\section{Geometric pumping in a slowly cycled periodic potential}

\subsection{Model and statement}

An overdamped colloidal particle moves along a line in a fluid at uniform temperature $T$. Its diffusion coefficient $D$ is constant and its mobility is $\beta D$, with $\beta=1/k_{\mathrm B}T$. The potential $U(x;\mathbf R)$ is smooth in the position $x$ and in the control parameters $\mathbf R$, and has a fixed period $L$ in $x$. Two optical lattices with a common period, a fixed phase shift $\varphi$ and modulated amplitudes are described by
\begin{equation}
U(x;\mathbf R)=-u_1\cos kx-u_2\cos(kx-\varphi),\qquad k=\frac{2\pi}{L},\qquad \mathbf R=(u_1,u_2).
\label{eq:lattices}
\end{equation}
Both derivations below treat a general $U$. The parameters run through a closed loop $C$ in a cycle time $\tau$: with $s=t/\tau$, the function $\mathbf R(s)$ has period one and is twice continuously differentiable. A prime denotes $\partial_x$, and $\partial_s$ acts at fixed $x$ through $\mathbf R(s)$.

The position $X(t)$ on the infinite line obeys the Langevin equation
\begin{equation}
dX=-\beta D\,U'(X;\mathbf R)\,dt+\sqrt{2D}\,dW,
\label{eq:langevin}
\end{equation}
where $W$ is a standard Wiener process and $0\le X(0)<L$. The density $p(x,t)$ of $X$ modulo $L$ is periodic, is normalised on one period, and obeys the Fokker--Planck equation
\begin{equation}
\partial_t p=-J',\qquad J=-D\,(p'+\beta U'p)=-D\,e^{-\beta U}\bigl(e^{\beta U}p\bigr)'.
\label{eq:fp}
\end{equation}
Transport is measured by the mean net number of passages through the points $0,\pm L,\pm 2L,\dots$ during $M$ cycles, counted positive towards increasing $x$:
\begin{equation}
n_M=\int_0^{M\tau}J(0,t)\,dt=\bigl\langle\lfloor X(M\tau)/L\rfloor\bigr\rangle .
\label{eq:count}
\end{equation}
Here $\lfloor\cdot\rfloor$ is the integer part and $\langle\cdot\rangle$ the average over noise and initial position. Define two normalised weights and their integrals,
\begin{equation}
\rho_\pm(x;\mathbf R)=\frac{e^{\pm\beta U}}{Z_\pm},\qquad
Z_\pm=\int_0^L e^{\pm\beta U}dx,\qquad
F_\pm(x;\mathbf R)=\int_0^x\rho_\pm(y;\mathbf R)\,dy .
\label{eq:weights}
\end{equation}
The weight $\rho_-$ is the Boltzmann density at frozen $\mathbf R$, and it carries no current.

The result to be derived is that the net flux per cycle tends, for slow driving, to
\begin{equation}
N=\oint_C\mathbf A\cdot d\mathbf R,\qquad
\mathbf A(\mathbf R)=\int_0^L dx\,\rho_+(x;\mathbf R)\int_0^x dy\,\nabla_{\mathbf R}\,\rho_-(y;\mathbf R).
\label{eq:result}
\end{equation}
The limit is meant in the following sense: for large $\tau$,
\begin{equation}
\limsup_{M\to\infty}\Bigl|\frac{n_M}{M}-N\Bigr|\le\frac{K}{\tau},
\label{eq:sense}
\end{equation}
with a constant $K$ independent of $\tau$.

\subsection{First derivation: continuity equation and relaxation of the density}

\paragraph{The current at one point.}
Let $P(x,t)=\int_0^x p(y,t)\,dy$. Integration of the continuity equation from $0$ to $x$ gives
\begin{equation}
J(x,t)=J(0,t)-\partial_tP(x,t).
\label{eq:continuity}
\end{equation}
The unknown $J(0,t)$ is fixed by periodicity. By Eq.~\eqref{eq:fp}, $\rho_+J=-(D/Z_+)(e^{\beta U}p)'$ is the derivative of a periodic function, so that
\begin{equation}
\int_0^L\rho_+J\,dx=0 .
\label{eq:constraint}
\end{equation}
Multiplying Eq.~\eqref{eq:continuity} by $\rho_+$ and integrating over a period therefore yields, at any driving speed,
\begin{equation}
J(0,t)=\int_0^L\rho_+\,\partial_tP\,dx .
\label{eq:current}
\end{equation}

Write $P=F_-+Q$, where $Q$ measures the lag of the density behind the Boltzmann density. Since $\partial_tF_-=\dot{\mathbf R}\cdot\nabla_{\mathbf R}F_-$, the first part contributes $\mathbf A\cdot\dot{\mathbf R}$ to the current and hence $N$ to each cycle. The second part is integrated by parts in time:
\begin{equation}
n_M-MN=\Bigl[\int_0^L\rho_+Q\,dx\Bigr]_{0}^{M\tau}-\int_0^{M\tau}dt\int_0^L Q\,\partial_t\rho_+\,dx .
\label{eq:remainder}
\end{equation}
It remains to bound $Q$.

\paragraph{The lag.}
Put $h=p/\rho_-$ and
\begin{equation}
H^2(t)=\int_0^L\rho_-(h-1)^2dx=\int_0^L\frac{p^2}{\rho_-}\,dx-1 ,
\end{equation}
and take $H(0)$ finite. The difference $p-\rho_-$ integrates to zero, so its positive and negative parts have equal weight. Together with the Cauchy--Schwarz inequality this gives
\begin{equation}
|Q|\le\frac12\int_0^L|p-\rho_-|\,dx\le\frac H2 .
\label{eq:Qbound}
\end{equation}
In terms of $h$, Eq.~\eqref{eq:fp} reads $\partial_tp=D(\rho_-h')'$. Differentiating $H^2$ and integrating by parts in $x$, we obtain
\begin{equation}
\frac{dH^2}{dt}=-2D\int_0^L\rho_-h'^2\,dx-\int_0^L h^2\,\partial_t\rho_-\,dx .
\label{eq:Hdot}
\end{equation}

For the first term, note that $\int_0^L\rho_-(h-c)^2dx$ is smallest at $c=1$. Choosing for $c$ the unweighted mean of $h$ and applying Wirtinger's inequality for periodic functions gives
\begin{equation}
H^2\le\frac{\max_x\rho_-}{k^2}\int_0^L h'^2dx\le\frac{\max_x\rho_-}{k^2\min_x\rho_-}\int_0^L\rho_-h'^2dx .
\end{equation}
If $U_{\mathrm b}$ is the largest value of $\max_xU-\min_xU$ along the loop, then
\begin{equation}
D\int_0^L\rho_-h'^2dx\ge\gamma H^2,\qquad \gamma=Dk^2e^{-\beta U_{\mathrm b}} .
\label{eq:gap}
\end{equation}

For the second term, let $b=\max_{x,s}|\partial_s\ln\rho_-|$, so that $|\partial_t\rho_-|\le b\rho_-/\tau$. Insert $h^2=(h-1)^2+2(h-1)+1$. The constant drops out because $\rho_-$ stays normalised, and the rest is at most $(b/\tau)(H^2+2H)$ in magnitude. Wherever $H>0$, Eq.~\eqref{eq:Hdot} thus implies
\begin{equation}
\frac{dH}{dt}\le-\Bigl(\gamma-\frac{b}{2\tau}\Bigr)H+\frac b\tau .
\end{equation}
For $2\gamma\tau>b$, Gr\"onwall's inequality gives
\begin{equation}
H(t)\le H(0)\,e^{-(\gamma-b/2\tau)t}+\frac{2b}{2\gamma\tau-b}.
\label{eq:Hbound}
\end{equation}

\paragraph{The slow limit.}
Define $\ell=\int_0^1ds\int_0^L|\partial_s\rho_+|\,dx$, which is independent of $\tau$, and insert Eqs.~\eqref{eq:Qbound} and \eqref{eq:Hbound} into Eq.~\eqref{eq:remainder}. The boundary term and the decaying part of $H$ contribute amounts that stay bounded as $M$ grows. Hence
\begin{equation}
\limsup_{M\to\infty}\Bigl|\frac{n_M}{M}-N\Bigr|\le\frac{b\,\ell}{2\gamma\tau-b},
\label{eq:boundI}
\end{equation}
which proves Eqs.~\eqref{eq:result} and \eqref{eq:sense}. If the particle starts in equilibrium, $H(0)=0$, and the same estimates apply to a single cycle:
\begin{equation}
|n_1-N|\le\frac{b\,(1+\ell)}{2\gamma\tau-b}.
\label{eq:single}
\end{equation}

\subsection{Second derivation: It\^o calculus along trajectories}

This route starts from Eq.~\eqref{eq:langevin} and does not use the density $p$. It replaces $X$ by a coordinate whose drift, to first order in $1/\tau$, is the same at all positions.

\paragraph{A coordinate without drift.}
For a function $f(x,s)$ with two continuous derivatives in $x$ and one in $s$, It\^o's formula reads
\begin{equation}
df=\Bigl(\mathcal Lf+\frac1\tau\,\partial_sf\Bigr)dt+\sqrt{2D}\,f'\,dW,\qquad
\mathcal Lf=D\,e^{\beta U}\bigl(e^{-\beta U}f'\bigr)' .
\label{eq:ito}
\end{equation}
Consider $F_+$ on the whole line. It increases with $x$ and satisfies $F_+(x+L)=F_+(x)+1$, so it counts periods:
\begin{equation}
0\le F_+(x)-\lfloor x/L\rfloor<1 .
\label{eq:counts}
\end{equation}
Moreover $e^{-\beta U}F_+'=1/Z_+$ does not depend on $x$, so $\mathcal LF_+=0$. Equation~\eqref{eq:ito} becomes
\begin{equation}
dF_+=\frac1\tau\,g(X,s)\,dt+\sqrt{2D}\,\rho_+\,dW,\qquad g=\partial_sF_+ .
\label{eq:dF}
\end{equation}
At frozen parameters $F_+(X)$ is a martingale, and its mean is constant. Under driving it acquires the drift $g/\tau$. The function $g$ is periodic in $x$ and vanishes at $x=0$ and $x=L$, where $F_+$ equals $0$ and $1$ for every $\mathbf R$.

\paragraph{Removing the position dependence of the drift.}
We seek a periodic function $\chi(x,s)$ and a function $\bar g(s)$ such that
\begin{equation}
\mathcal L\chi=\bar g-g .
\label{eq:poisson}
\end{equation}
One integration gives
\begin{equation}
\chi'(x,s)=e^{\beta U}\Bigl[c(s)-\frac1D\int_0^x e^{-\beta U(y;\mathbf R)}\bigl(g(y,s)-\bar g(s)\bigr)dy\Bigr].
\label{eq:corrector}
\end{equation}
Periodicity of $\chi'$ requires the integral over a full period to vanish, which determines
\begin{equation}
\bar g(s)=\int_0^L\rho_-\,\partial_sF_+\,dx .
\label{eq:gbar}
\end{equation}
The Boltzmann weight thus enters as a solvability condition. The constant $c(s)$ is fixed by $\int_0^L\chi'dx=0$, which makes $\chi$ periodic, and we set $\chi(0,s)=0$. The function $\chi$ does not depend on $\tau$. Both $\chi$ and $\partial_s\chi$ are continuous and periodic in $x$ and $s$, and therefore bounded.

Now put $Y=F_+(X)+\chi(X,s)/\tau$. By Eqs.~\eqref{eq:ito}, \eqref{eq:dF} and \eqref{eq:poisson}, the terms in $g$ cancel:
\begin{equation}
dY=\Bigl(\frac{\bar g(s)}{\tau}+\frac{\partial_s\chi}{\tau^2}\Bigr)dt+\sqrt{2D}\,\Bigl(\rho_++\frac{\chi'}{\tau}\Bigr)dW .
\label{eq:dY}
\end{equation}
The coefficient of $dW$ is bounded, so the It\^o integral has zero mean. Integrate over $M$ cycles, average, and use Eq.~\eqref{eq:counts} to pass from $Y$ to the count of Eq.~\eqref{eq:count}. The outcome is
\begin{equation}
\Bigl|\frac{n_M}{M}-\widetilde N\Bigr|\le\frac{\max|\partial_s\chi|}{\tau}+\frac1M\Bigl(1+\frac{2\max|\chi|}{\tau}\Bigr),
\label{eq:boundII}
\end{equation}
where
\begin{equation}
\widetilde N=\int_0^1\bar g\,ds=\oint_C d\mathbf R\cdot\int_0^L dx\,\rho_-\,\nabla_{\mathbf R}F_+ .
\label{eq:dual}
\end{equation}

\paragraph{Identification of the loop integral.}
Integrate Eq.~\eqref{eq:gbar} by parts in $x$, using $\rho_-=F_-'$ and the vanishing of $\partial_sF_+$ at both ends:
\begin{equation}
\bar g=-\int_0^LF_-\,\partial_s\rho_+\,dx=\int_0^L\rho_+\,\partial_sF_-\,dx-\frac{d}{ds}\int_0^L\rho_+F_-\,dx .
\label{eq:gauge}
\end{equation}
The first term on the right is $\mathbf A\cdot d\mathbf R/ds$, and the total derivative integrates to zero around the loop. Hence $\widetilde N=N$. Letting $M\to\infty$ in Eq.~\eqref{eq:boundII} proves Eqs.~\eqref{eq:result} and \eqref{eq:sense} a second time.

\subsection{Consequences, and evaluation for the two lattices}

Equation~\eqref{eq:result} contains neither $D$ nor the schedule $\mathbf R(s)$. At a given temperature, $N$ is fixed by the oriented loop, and it changes sign when the loop is reversed. If $\mathbf R$ is a function of one real parameter $\lambda$ that moves along an interval and returns, then $\mathbf A\cdot d\mathbf R$ is a single-valued function of $\lambda$ times $d\lambda$, and $N=0$. The replacement $U\to-U$ exchanges $\rho_+$ with $\rho_-$, and hence $N$ with $\widetilde N$, so it leaves the pumped flux unchanged.

For Eq.~\eqref{eq:lattices} with $0<\varphi<\pi$, set $w_j=\beta u_j$ and $we^{i\theta}=w_1+w_2e^{i\varphi}$ with $w\ge0$. Then $\beta U=-w\cos k(x-a)$ with $a=\theta/k$, and $Z_\pm=LI_0(w)$, where $I_n$ denotes a modified Bessel function. The weights are $\rho_\pm(x)=r_\pm(x-a)$, with the even functions $r_\pm(z)=e^{\mp w\cos kz}/[LI_0(w)]$.

The function $G(z;w)=\int_0^zr_-(y)\,dy$ is odd and obeys $G(z+L;w)=G(z;w)+1$. Since $F_-(x)=G(x-a;w)+G(a;w)$, a change of the parameters produces
\begin{equation}
dF_-=-r_-(x-a)\,da+\partial_wG(x-a;w)\,dw+d\bigl[G(a;w)\bigr].
\end{equation}
The middle term is odd and periodic in $x-a$, so it vanishes on integration against $r_+$. With $r_+r_-=1/(LI_0)^2$ there remains
\begin{equation}
\mathbf A\cdot d\mathbf R=-\frac{d\theta}{2\pi I_0^2(w)}+d\bigl[G(a;w)\bigr].
\label{eq:connection}
\end{equation}
On a loop that avoids $w=0$, the function $G(a;w)$ increases by the winding number $\oint d\theta/2\pi$. Therefore
\begin{equation}
N=\frac1{2\pi}\oint_C\Bigl[1-\frac1{I_0^2(w)}\Bigr]d\theta,\qquad
d\theta=\sin\varphi\,\frac{w_1\,dw_2-w_2\,dw_1}{w^2}.
\label{eq:line}
\end{equation}
If the amplitudes may change sign, $\theta$ can advance by $2\pi$ at fixed $w$, which gives $N=1-I_0^{-2}(w)$. A single parameter can thus pump when it is an angle that winds without being retraced.

For positive amplitudes, consider a simple anticlockwise loop enclosing a region $S$ of the $(w_1,w_2)$ plane. Green's theorem, with $dI_0/dw=I_1$ and $w\,dw\,d\theta=\sin\varphi\,dw_1dw_2$, gives
\begin{equation}
N=\iint_SB\,dw_1dw_2,\qquad B=\frac{\sin\varphi}{\pi}\,\frac{I_1(w)}{w\,I_0^3(w)} .
\label{eq:area}
\end{equation}
The density $B$ is positive and tends to $\sin\varphi/2\pi$ as $w\to0$. The positive quadrant corresponds to the wedge $0<\theta<\varphi$, and $\int_0^\infty2I_1I_0^{-3}dw=1$. Any such loop therefore satisfies $0<N<\varphi/2\pi$.

As a model, take modulations in quadrature,
\begin{equation}
w_1=w_0+\delta\cos2\pi s,\qquad w_2=w_0+\delta\sin2\pi s,
\end{equation}
with the assumed values $\varphi=2\pi/3$, $w_0=1.5$, $\delta=1$ and $L=800$~nm. Equation~\eqref{eq:line} gives $N=0.118$, below the bound $1/3$, and a mean displacement per cycle of $NL=94.2$~nm. The same modulation about a larger assumed depth $w_0=3$ pumps less: $N=0.0108$ and $NL=8.62$~nm.

The pumped flux stays below the bound $\varphi/2\pi$ and falls almost exponentially once the lattices are deep, as the figure shows for $N$ from Eq.~\eqref{eq:line} against $w_0$, at $\varphi=2\pi/3$ and for $\delta=1$ and $\delta=1/2$. The small-loop estimate $\pi\delta^2B$, which is Eq.~\eqref{eq:area} with $B$ taken at the centre of the loop, follows both curves closely, so the flux is roughly proportional to the enclosed area even for the larger loop.

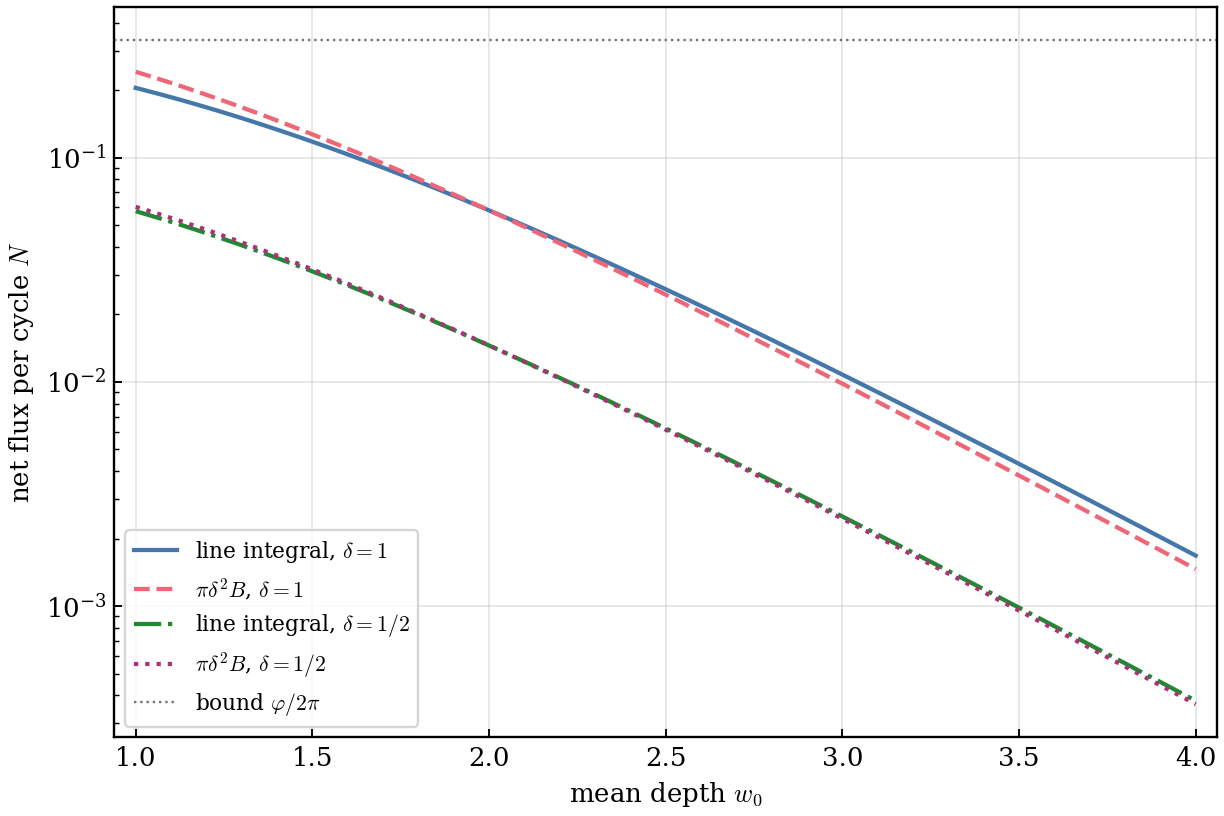

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes use overdamped motion of a single particle in one dimension, constant $D$, uniform temperature, the Einstein relation, and a smooth potential of fixed period. Both hold the loop fixed while $\tau\to\infty$. Both require the potential itself to be periodic, so that the force has zero spatial mean. An added constant force $f_0$ would put $\beta Df_0\int_0^L\rho_+p\,dx$ on the right of Eq.~\eqref{eq:constraint} and would add the drift $\beta Df_0\rho_+$ to Eq.~\eqref{eq:dF}. Since $\rho_+$ has a positive lower bound, either term contributes an amount per cycle that grows in proportion to $\tau$.

\paragraph{The first route.}
It assumes an initial density with finite $H(0)$ and a cycle time with $2\gamma\tau>b$. The rate $\gamma$ in Eq.~\eqref{eq:gap} contains the factor $e^{-\beta U_{\mathrm b}}$, so this sufficient condition becomes more demanding as the barrier grows. The constants $b$ and $\ell$ involve no derivative of $\mathbf R(s)$ beyond the first, so the argument extends to continuous, piecewise smooth loops with corners. Because it controls the density at each instant, this route also gives the single-cycle statement \eqref{eq:single} for a start in equilibrium.

\paragraph{The second route.}
It admits any initial distribution, including a sharp position, and needs no estimate of a relaxation rate. The bound \eqref{eq:boundII} holds for every $\tau$. Its premises are It\^o's formula and a bounded $\partial_s\chi$; the latter contains $d^2\mathbf R/ds^2$ and uses the assumed second derivative of the schedule. The end-point term in Eq.~\eqref{eq:boundII} is removed by $M\to\infty$ and not by slow driving, so this route determines $N$ as the mean flux per cycle over many cycles.